\section{Steady damage beneath a receding etched surface: limits and scaling}

\subsection{Model and steady profile}

A planar surface recedes at constant speed $v$ into a semi-infinite crystal. Let $z$ be a coordinate fixed in the crystal, and let $x=z-vt\ge 0$ be the depth below the moving surface. The damage density $n$ counts defects per volume. Defects are generated at the rate $G_0e^{-x/b}$ per volume, anneal at the rate $k$ per defect, and do not diffuse. The crystal is undamaged before etching. At fixed $z$ the depth decreases at the rate $v$, so
\begin{equation}
\frac{\partial n}{\partial t}-v\frac{\partial n}{\partial x}=G_0e^{-x/b}-kn .
\label{eq:balance}
\end{equation}

The steady profile follows from the history of one lattice plane. A plane now at depth $x$ was at depth $x+vs$ a time $s$ ago, and a fraction $e^{-ks}$ of the defects made then survives. After long etching
\begin{equation}
n(x)=\int_0^\infty G_0e^{-(x+vs)/b}e^{-ks}\,ds=\frac{G_0e^{-x/b}}{k+v/b}.
\label{eq:profile}
\end{equation}
Recession changes the amplitude of the profile and leaves its decay length equal to $b$.

The generation per area and time is $\Phi=\int_0^\infty G_0e^{-x/b}dx=G_0b$, and the damage per area is $D=\int_0^\infty n\,dx=b\,n(0)$. Multiplying $n(0)$ from \eqref{eq:profile} by $v+kb$ gives
\begin{equation}
\Phi=v\,n(0)+kD .
\label{eq:budget}
\end{equation}
The first term is damage carried away with the etched material; the second is damage annealed in place.

\subsection{Dimensional analysis}

Equation \eqref{eq:balance} is linear, so the unit in which defects are counted can be chosen independently of length and time. The six quantities $n,G_0,x,b,k,v$ then involve three independent dimensions and form three dimensionless groups:
\begin{equation}
\nu=\frac{kn}{G_0},\qquad \xi=\frac{x}{b},\qquad \beta=\frac{v}{kb},
\qquad \nu=\frac{e^{-\xi}}{1+\beta}.
\label{eq:scaled}
\end{equation}
By \eqref{eq:budget}, $\beta$ is the ratio of damage removed by etching to damage annealed. The removed fraction of all generated damage is $\beta/(1+\beta)$. The crossover $\beta=1$ divides the two losses equally.

\subsection{Small and large parameters}

For $\beta<1$ the geometric series gives $1/(1+\beta)=1-\beta+\cdots$. For $\beta>1$ it gives $1/(1+\beta)=\beta^{-1}(1-\beta^{-1}+\cdots)$. Hence
\begin{align}
n(0)&=\frac{G_0}{k}\left(1-\frac{v}{kb}+\cdots\right), & v&\ll kb,
\label{eq:slow}\\
n(0)&=\frac{G_0b}{v}\left(1-\frac{kb}{v}+\cdots\right), & v&\gg kb.
\label{eq:fast}
\end{align}
In the slow regime annealing sets the damage. In the fast regime a plane is removed before much of its damage anneals, and $k$ enters through the correction. The same two forms describe the other parameters:

\begin{center}
\begin{tabular}{llll}
\hline
Varied & Held fixed & Small value; large value & Crossover\\
\hline
$v$ & $G_0,b,k$ & \eqref{eq:slow}; \eqref{eq:fast} & $v=kb$\\
$k$ & $G_0,b,v$ & \eqref{eq:fast}; \eqref{eq:slow} & $k=v/b$\\
$b$ & $G_0,k,v$ & \eqref{eq:fast}; \eqref{eq:slow} & $b=v/k$\\
\hline
\end{tabular}
\end{center}

The density is proportional to $G_0$ at every value of $G_0$, so this parameter has no crossover. If $b$ varies at fixed $\Phi$ instead of fixed $G_0$, then $n(0)=\Phi/(v+kb)$. This tends to $\Phi/v$ for small $b$ and to $\Phi/(kb)$ for large $b$, with the same correction factors.

Near the surface, $\xi\ll1$, the profile is $n(0)(1-x/b+\cdots)$; the crossover depth is $b$. At fixed $x>0$, the factor $e^{-x/b}$ must be kept whole as $b\to0$, since it has no power series in $b$ there. For large $b$, both factors contribute to the first correction:
\begin{equation}
n(x)=\frac{G_0}{k}\left[1-\frac{x+v/k}{b}+\cdots\right].
\label{eq:largeb}
\end{equation}
The crossover range at depth $x$ is therefore $b=x+v/k$.

The errors of the limiting forms follow from \eqref{eq:scaled}. The leading term $G_0/k$ divided by the full $n(0)$ is $1+\beta$, so its relative error is $\beta$. With the first correction the ratio is $(1-\beta)(1+\beta)$, and the error is $-\beta^2$. In the fast regime $\beta$ is replaced by $1/\beta$. For a tolerance $\epsilon<1$, the corrected forms hold for $v\le\sqrt{\epsilon}\,kb$ and $v\ge kb/\sqrt{\epsilon}$.

\subsection{Time to reach the steady state}

For a crystal undamaged at $t=0$, the trial form $n=A(t)e^{-x/b}$ in \eqref{eq:balance} gives $\dot A=G_0-A/\tau$, with
\begin{equation}
A(t)=G_0\tau\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{k+v/b}.
\label{eq:transient}
\end{equation}
For $t\ll\tau$, $A=G_0t[1-t/(2\tau)+\cdots]$; for $t\gg\tau$, the steady amplitude $G_0\tau$ is approached with the relative deficit $e^{-t/\tau}$. The thickness removed in one time $\tau$ is $v\tau=b\beta/(1+\beta)$, which is less than $b$.

\subsection{Depth of damage above a threshold}

Let $n_c$ be a chosen density threshold. If $G_0>kn_c$, setting $n(x_c)=n_c$ gives
\begin{equation}
x_c=b\ln\frac{v_c+kb}{v+kb},\qquad
v_c=b\left(\frac{G_0}{n_c}-k\right),\qquad v\le v_c .
\label{eq:depth}
\end{equation}
For $v>v_c$ the density is below $n_c$ at every depth. At small $v$, $x_c=b\ln[G_0/(kn_c)]-v/k+\cdots$. Just below $v_c$, $x_c=b(v_c-v)/(v_c+kb)+\cdots$. The depth thus varies logarithmically with the generation rate and vanishes linearly at $v_c$.

\subsection{Numbers for a gallium arsenide model}

Consider a model of gallium arsenide etched in a BCl$_3$ plasma. Its assumed parameters are $G_0=$ 10¹⁷ cm$^{-3}$\,s$^{-1}$, $b=$ 10 nm and $k=$ 0.05 s$^{-1}$. The results belong to this model. The threshold is set at $n_c=$ 10¹⁷ cm$^{-3}$. The crossover speed is $kb=$ 0.500 nm/s, and $v_c=$ 9.50 nm/s. Three prescribed etch speeds give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$v$ (nm/s) & $\beta$ & $n(0)$ (cm$^{-3}$) & $D$ (cm$^{-2}$) & $x_c$ (nm) & $\tau$ (s)\\
\hline
0.05 & 0.100 & 1.82 × 10¹⁸ & 1.82 × 10¹² & 29.0 & 18.2\\
0.4 & 0.800 & 1.11 × 10¹⁸ & 1.11 × 10¹² & 24.1 & 11.1\\
5 & 10 & 1.82 × 10¹⁷ & 1.82 × 10¹¹ & 5.98 & 1.82\\
\hline
\end{tabular}
\end{center}

For a tolerance of 4 percent, the corrected slow form holds up to 0.100 nm/s and the corrected fast form from 2.50 nm/s. The first and last speeds lie in these two ranges; the middle speed requires the full expression. At the middle speed the other crossovers are $k=v/b=$ 0.0400 s$^{-1}$ and $b=v/k=$ 8 nm.

Etch speed $v$ is varied in the plot of the surface density $n(0)$, with $G_0=$ 10¹⁷ cm$^{-3}$\,s$^{-1}$, $b=$ 10 nm and $k=$ 0.05 s$^{-1}$ held fixed. The full result approaches the constant $G_0/k$ at low speed and $G_0b/v$ at high speed. These two leading terms meet at $v=kb=$ 0.500 nm/s, where each is twice the full density.

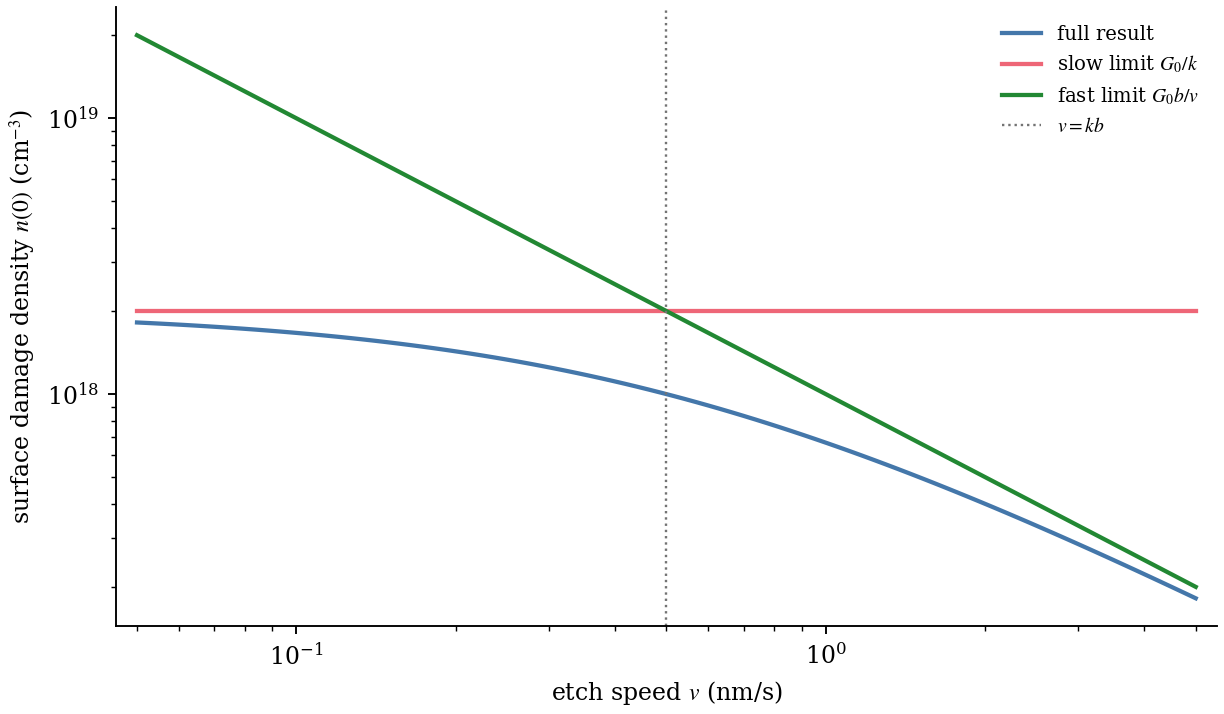

\subsection{When generation changes with etch speed}

At fixed $G_0$, $b$ and $k$, faster etching leaves less damage. A process change that raises $v$ may also raise $G_0$. Represent this by $G_0=G_r(v/v_r)^p$, with $p\ge0$ and with $G_r,v_r,b,k$ fixed. Then
\begin{equation}
\frac{d\ln n(0)}{d\ln v}=p-\frac{\beta}{1+\beta}.
\label{eq:slope}
\end{equation}
Three cases follow.
\begin{itemize}
\item For $p=0$ the slope is negative, and damage falls with speed.
\item For $0<p<1$ the slope changes from positive to negative at $\beta=p/(1-p)$, where the damage is greatest.
\item For $p\ge1$ the slope is positive, and damage rises with speed.
\end{itemize}
For $p=1$, generation per etched thickness is fixed and
\begin{equation}
n(0)=\frac{G_r}{v_r}\,\frac{vb}{v+kb}.
\label{eq:coupled}
\end{equation}
This rises as $G_rv/(kv_r)$ at small $v$ and saturates at $G_rb/v_r$ at large $v$.

In the gallium arsenide model, take the middle speed as $v_r$ and the assumed $G_0$ as $G_r$. Raising the speed from 0.4 to 5 nm/s at fixed generation lowers $n(0)$ from 1.11 × 10¹⁸ to 1.82 × 10¹⁷ cm$^{-3}$. With $p=1$ the same change raises it to 2.27 × 10¹⁸ cm$^{-3}$. The sign of the speed dependence is therefore set by what is held fixed.